# Speed crossover in stress-assisted atomic removal

## What I want to show

A silica abrasive slides over an oxidised copper surface and takes copper atoms out of the top layer. I model the contact as a rectangle, of length $l$ along the sliding direction and width $w$ across it, moving at constant speed $V$. The surface offers $n$ removable atoms per unit area, each held by one bond that has to break. Under the contact a bond breaks at the rate

$$k=k_0\,e^{sv/k_BT},$$

where $k_0$ is the rate at zero stress and temperature $T$, $s$ is the stress and $v$ the activation volume. I count $s$ and $v$ positive when the stress lowers the barrier. Outside the contact I set the breaking rate to zero.

My claim is that the number of atoms removed per unit time by one contact is

$$R(V)=n\,w\,V\left(1-e^{-kl/V}\right),$$

with the two limits

$$R\to n\,w\,V\quad (V\ll kl),\qquad R\to n\,w\,k\,l\quad (V\gg kl).$$

The rate is linear in speed at low speed and independent of speed at high speed. The two limiting lines cross at $V^*=kl$.

Premises for everything up to the section on assumptions:

- $k$ does not depend on $V$: stress, temperature and contact size stay fixed when I change the speed.
- Each site gives up at most one atom per pass. The atom beneath becomes removable after the contact has gone.
- Every pass meets a surface restored to the full density $n$.
- A broken bond does not re-form, and its atom leaves the surface.

## Route 1: follow one atom and count passes

I stay with the surface and watch a single site. The leading edge of the contact reaches it at $t=0$ and the trailing edge leaves it at

$$\tau=\frac{l}{V}.$$

I cut this exposure into $N$ equal slices. Given that the bond is intact at the start of a slice, it breaks within the slice with probability $k\tau/N$, up to terms that vanish faster than $1/N$. To survive the pass, the bond must survive every slice:

$$P_{\text{surv}}=\lim_{N\to\infty}\left(1-\frac{k\tau}{N}\right)^{N}=e^{-k\tau}.$$

The probability of removal in one pass is therefore

$$P=1-e^{-k\tau}=1-e^{-kl/V}.$$

The waiting-time density gives the same number. The bond breaks between $t$ and $t+dt$ with probability $k\,e^{-kt}dt$, and

$$\int_0^{\tau}k\,e^{-kt}\,dt=1-e^{-k\tau}.$$

Now I need the number of passes per unit time. Let the abrasive run round a closed track of length $L$, with $L>l$. The track holds $nwL$ sites, so one circuit removes $nwLP$ atoms on average. The abrasive completes $V/L$ circuits per unit time. The product is

$$R=\frac{V}{L}\,n\,w\,L\,P=n\,w\,V\left(1-e^{-kl/V}\right).$$

The track length has dropped out.

For the limits I write $y=kl/V$, the mean number of breaking events that a bond with constant hazard $k$ would collect if it could break repeatedly during the exposure. At low speed $y\to\infty$ and $P\to1$: every site is emptied, and the rate is set by how fast the abrasive reaches new sites. At high speed $y\to0$ and $P\to y$. Removal per pass then falls as $1/V$ while the number of passes per unit time grows as $V$, so the two factors cancel:

$$R\to n\,w\,V\,\frac{kl}{V}=n\,w\,k\,l.$$

## Route 2: ride on the abrasive and balance a density

Here I use neither survival probabilities nor passes. I fix my axes to the contact and let $x$ run from the leading edge, $x=0$, to the trailing edge, $x=l$. The copper surface streams through this frame in the $+x$ direction at speed $V$. Let $c(x,t)$ be the mean number of intact removable sites per unit area.

In a strip between $x$ and $x+dx$, sites arrive with flux $Vc(x)$ per unit width, leave with flux $Vc(x+dx)$, and are lost by breaking at the rate $kc\,dx$. The balance is

$$\frac{\partial c}{\partial t}+V\frac{\partial c}{\partial x}=-k\,c,\qquad c(0,t)=n.$$

**Steady state.** With $\partial c/\partial t=0$ I multiply by $e^{kx/V}$ and find

$$\frac{d}{dx}\left(c\,e^{kx/V}\right)=0\quad\Rightarrow\quad c(x)=n\,e^{-kx/V}.$$

The removal rate is the breaking rate summed over the contact:

$$R=w\int_0^l k\,c(x)\,dx=n\,w\,k\int_0^l e^{-kx/V}dx=n\,w\,V\left(1-e^{-kl/V}\right).$$

The fluxes at the two edges must give the same answer. Intact sites enter at $wVn$ and leave at $wVn\,e^{-kl/V}$, and the difference is again $R$.

The two limits are now two shapes of the profile. The density decays over the length $V/k$. When $V/k\ll l$, the sites are used up near the leading edge and the rest of the contact slides over emptied sites. The removal rate is then the incoming flux, $nwV$. When $V/k\gg l$, the density stays close to $n$ everywhere under the contact. All $nwl$ covered sites break at the rate $k$, which gives $nwkl$.

**Start-up.** The same equation tells me how the steady state is reached. Suppose the contact is already moving at speed $V$ when the stress is switched on at $t=0$ over an intact surface. For $t<l/V$ the solution has two parts:

$$c=\begin{cases}n\,e^{-kx/V}, & x<Vt,\\ n\,e^{-kt}, & x>Vt.\end{cases}$$

Each part satisfies the balance, the first meets the condition at the leading edge, the second meets the initial condition, and they agree at $x=Vt$. Summing the breaking rate gives

$$R(t)=n\,w\left[V\left(1-e^{-kt}\right)+k\,(l-Vt)\,e^{-kt}\right].$$

At $t=0$ this is $nwkl$, the plateau value, whatever the speed. Its slope is

$$\frac{dR}{dt}=-n\,w\,k^2(l-Vt)\,e^{-kt}<0,$$

so the rate falls until $t=l/V$, where it equals the steady result. The plateau is thus the rate of a contact that has not yet depleted its own sites. High speed keeps the contact in that condition by supplying fresh sites.

## Shape of the crossover

I scale the speed by $V^*=kl$ and the rate by its plateau. With $u=V/(kl)=1/y$,

$$\frac{R}{nwkl}=f(u)=u\left(1-e^{-1/u}\right).$$

The slope is $f'(u)=1-e^{-y}(1+y)$. It is positive because $e^y>1+y$ for $y>0$. The curvature is $f''(u)=-y^3e^{-y}<0$. The rate therefore rises monotonically and bends over without a maximum. At $V=V^*$ it has reached the fraction $1-1/e$, or 0.632, of the plateau.

The full rate is compared with its two limiting laws on logarithmic axes, as a function of the scaled speed $u=V/V^*$ with $k$, $l$, $n$ and $w$ held fixed. The curve follows the linear law at low speed and the plateau at high speed, and stays below both. Its fractional shortfall from the lower of the two lines is largest where they cross, at $V=V^*$.

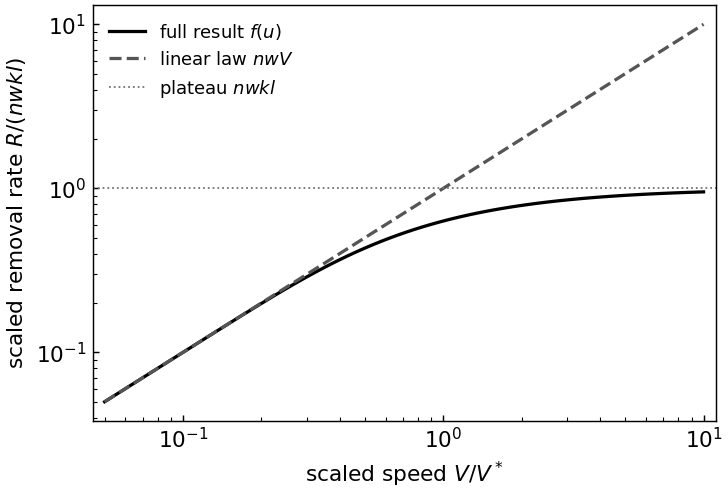

**How far each limit reaches.** I allow a fractional shortfall $\varepsilon$.

- Against the linear law $nwV$, the shortfall is exactly $e^{-y}$. It stays within $\varepsilon$ for $V\le kl/\ln(1/\varepsilon)$.
- Against the plateau, I use $1-e^{-y}\ge y-y^2/2$, which follows by integrating $e^{-t}\ge1-t$ from 0 to $y$. The shortfall is at most $y/2$, so $V\ge kl/(2\varepsilon)$ is sufficient.

For $\varepsilon=$ 0.05 the linear law holds up to 0.334 $V^*$, and the plateau holds from 10 $V^*$ upwards.

**Local exponents.** The logarithmic slope in speed is

$$m_V=\frac{\partial\ln R}{\partial\ln V}=1-\frac{y}{e^y-1},$$

which runs from 1 at low speed to 0 at high speed. The slope in the breaking rate is

$$m_k=\frac{\partial\ln R}{\partial\ln k}=\frac{y}{e^y-1}=1-m_V.$$

The two add up to 1 because doubling both $V$ and $k$ leaves $y$ unchanged and doubles $R$. Since $\ln k$ has the stress slope $v/k_BT$ at fixed $k_0$, $v$ and $T$,

$$k_BT\,\frac{\partial\ln R}{\partial s}=v\,(1-m_V).$$

The activation volume read from the stress dependence of the removal rate is therefore smaller than $v$ by the factor $1-m_V$. On the linear branch this factor tends to zero: stress cannot speed up the removal of atoms that are all being removed already. On the plateau the full $v$ appears.

The exponent $m_V$ equals $1/2$ where $e^y=1+2y$. The nonzero root is $y=$ 1.26, so the half-exponent speed is 0.796 $V^*$.

**A speed-doubling test.** Let $r$ be the removal rate at twice the speed $V$ divided by the rate at $V$, at fixed stress and temperature. Since $1-e^{-y}=(1-e^{-y/2})(1+e^{-y/2})$,

$$r=\frac{2}{1+e^{-y/2}},\qquad \frac{kl}{V}=2\ln\frac{r}{2-r}.$$

The ratio lies between one (plateau) and two (linear law). Neither $n$ nor $w$ enters. With an invented reading $r=$ 1.5 on going from 0.3 m/s to twice that speed, I get $kl=$ 0.659 m/s.

## Numbers for a model contact

To put a scale on $V^*$ I need $k_0$. I write it as

$$k_0=\nu\,e^{-E_0/k_BT},\qquad \nu=\frac{k_B\Theta_D}{h},$$

and choose the attempt frequency $\nu$ of the model from the Debye temperature of fcc copper, $\Theta_D=$ 343 K (compiled value, Wikipedia). This gives $\nu=$ 7.15 × 10¹² $\mathrm{s^{-1}}$. Identifying this bulk frequency with the attempt frequency of an atom in the oxidised layer is a model assumption.

The remaining parameters are also assumed:

- zero-stress barrier $E_0=$ 0.55 eV
- stress $s=$ 2 GPa
- activation volume $v=$ 0.02 nm³
- contact length $l=$ 10 nm and width $w=$ 10 nm
- site density $n=$ 10 nm⁻²

At $T=$ 300 K the steps are:

1. The stress exponent is $sv/k_BT=$ 9.66.
2. The zero-stress rate is $k_0=$ 4120 $\mathrm{s^{-1}}$, and the stress raises it to $k=$ 6.44 × 10⁷ $\mathrm{s^{-1}}$.
3. The crossover speed is $V^*=kl=$ 0.644 m/s.
4. The plateau rate is $nwkl=$ 6.44 × 10¹⁰ atoms per second for one contact.

| $V$ (m/s) | $l/V$ (ns) | removal probability $P$ | $R$ (atoms/s) | $m_V$ |
|---|---|---|---|---|
| 0.1 | 100 | 0.998 | 9.98 × 10⁹ | 0.990 |
| 0.3 | 33.3 | 0.883 | 2.65 × 10¹⁰ | 0.716 |
| 1 | 10 | 0.475 | 4.75 × 10¹⁰ | 0.288 |
| 3 | 3.33 | 0.193 | 5.79 × 10¹⁰ | 0.103 |
| 10 | 1 | 0.0623 | 6.23 × 10¹⁰ | 0.0318 |

Down the table the removal probability falls while the rate climbs towards the plateau. These are results of the model contact. The crossover speed carries the assumed barrier and stress in an exponent: an increase of $sv$ by $k_BT$ multiplies $V^*$ by $e$.

## What each route assumes

Both routes share the premises listed at the start. They differ in what else they need, and I relax different premises under each.

### Route 1

Route 1 needs a waiting-time law for one bond and the same exposure time for every site. It does not need the sites to break independently of each other, provided each site keeps the stated breaking probability. The mean of a sum is the sum of the means even for correlated events.

The constant hazard $k$ enters through the waiting-time law alone. If $F(\tau)$ is the probability that a bond has broken by time $\tau$, the pass count gives

$$R=n\,w\,V\,F(l/V).$$

The low-speed law $nwV$ requires $F\to1$ at long times. The plateau requires $F$ to start out proportional to $\tau$. I can see what this second condition does by letting removal take two successive steps, each at the rate $k$, with the first step undone between passes. The waiting-time density is then $k^2t\,e^{-kt}$, and

$$F(\tau)=1-e^{-k\tau}(1+k\tau)\to\tfrac12(k\tau)^2\quad(k\tau\to0).$$

The high-speed rate becomes $\tfrac12\,nw(kl)^2/V$. It falls with speed, and the plateau is gone. The plateau in my result therefore rests on a removal probability that starts out proportional to the exposure time, as it does for a single activated step.

Sites with different rates are just as easy. If $k$ varies from site to site but stays fixed during a pass, I average over sites:

$$R=n\,w\,V\left(1-\left\langle e^{-kl/V}\right\rangle\right).$$

For a finite mean rate the plateau is $nw\langle k\rangle l$. Because the exponential is convex, $\langle e^{-k\tau}\rangle\ge e^{-\langle k\rangle\tau}$, so at a given speed the spread can lower the rate below that of uniform sites with the same mean $k$, but cannot raise it.

### Route 2

Route 2 needs a mean density that obeys a local balance, a loss proportional to that density, and a surface that moves through the contact at the uniform speed $V$. The steady formula also needs the start-up to be over, which takes the time $l/V$ for the switch-on I solved.

It does not need a uniform stress. If the stress depends on position under the contact, $k$ becomes $k(x)$ and the steady balance integrates to

$$c(l)=n\exp\left(-\frac1V\int_0^l k(x)\,dx\right).$$

The difference of edge fluxes then gives

$$R=n\,w\,V\left[1-\exp\left(-\frac{1}{V}\int_0^l k(x)\,dx\right)\right],\qquad V^*=\int_0^l k(x)\,dx.$$

Both limits survive, with $kl$ replaced by the integral. As an example I take a parabolic stress with peak $s$ at the centre and zero at both edges. With $\xi=2x/l-1$ and $b=sv/k_BT$,

$$V^*=\frac{k_0l}{2}\int_{-1}^{1}e^{b(1-\xi^2)}d\xi=k_0\,l\,e^{b}\,\frac{\sqrt\pi\,\operatorname{erf}\sqrt b}{2\sqrt b}.$$

For the model contact the last fraction is 0.285, so the crossover moves from 0.644 m/s under uniform stress to 0.184 m/s under the parabola. Putting the mean stress $\tfrac23\,s$ into the uniform formula would give 0.0257 m/s, which is too low: the average of an exponential exceeds the exponential of the average when the stress varies.

### The premise that carries the crossover

Both routes use the rule of one atom per site per pass. Suppose instead that each removal at once exposes another atom with the same rate $k$, without limit. In Route 1 the mean number removed per site and pass becomes $kl/V$, and multiplying by $nwV$ gives $nwkl$. In Route 2 the density stays at $n$ throughout the contact, and the summed breaking rate is again $nwkl$. The rate is then independent of speed at every $V>0$, and the linear branch disappears. Under the rule of one atom per site per pass, the contact at $V^*=kl$ removes the fraction $1-1/e$ of the atoms that the oxidised surface offers in one pass.